A 1s-type orbital, $e^{-d}$, sits on a proton 0.96 Å from an oxygen nucleus; $d$ is the distance from the proton in bohr. This model orbital is rebuilt from functions centred on oxygen alone: s, then p, d and so on, up to angular momentum $L$, each with its exact radial part. Cover the legend. The dashed curve is the full orbital. Which solid curve has $L=0$, which 1, which 3 and which 8?

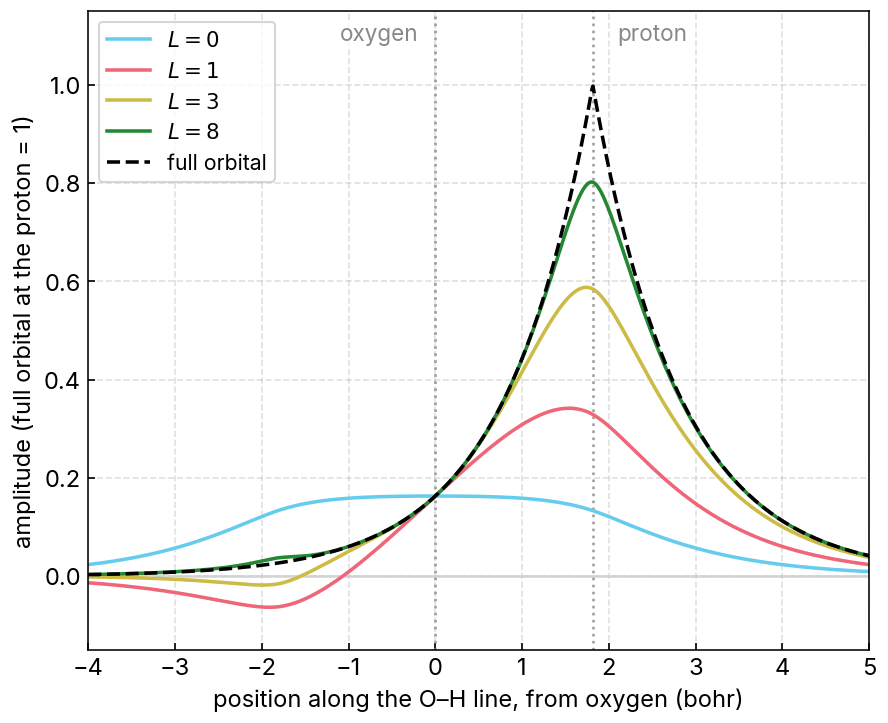

**Line of reasoning**

1. **Find the s function.** It has no preferred direction, so its curve must be mirror-symmetric about oxygen. Only light blue is: $L=0$.

2. **Add p.** A p function changes sign through oxygen, so it adds on one side exactly what it removes on the other. The average of the two sides must therefore stay as it was. Salmon reads about 0.30 at $+2$ bohr and $-0.06$ at $-2$, average 0.12. Compare light blue at either place. Salmon is $L=1$.

3. **Look at oxygen itself.** All the curves meet there, because only s functions are nonzero at their own centre. The p part then sets the slope, which every later curve keeps. Higher functions start more slowly and do their work further out.

4. **Order the last two.** Towards the proton, every new angular momentum adds positive amplitude, so the higher curve has the larger $L$: yellow is 3, green is 8. The far side confirms it. There, odd functions subtract and even ones add. Near $-2$ bohr, see on which side of the dashed line each curve lies: yellow stopped after a subtraction, green after an addition.

5. **Look at the proton.** The dashed curve has a sharp point, while each solid curve is rounded. Estimate how much of the height green still lacks; that is the work left for $L>8$.

So functions centred on oxygen can build an orbital centred on hydrogen. Mulliken's charge analysis, which sorts electrons by the centres of the functions used, would assign an electron in any of the solid curves entirely to oxygen, even as its peak grows at the proton.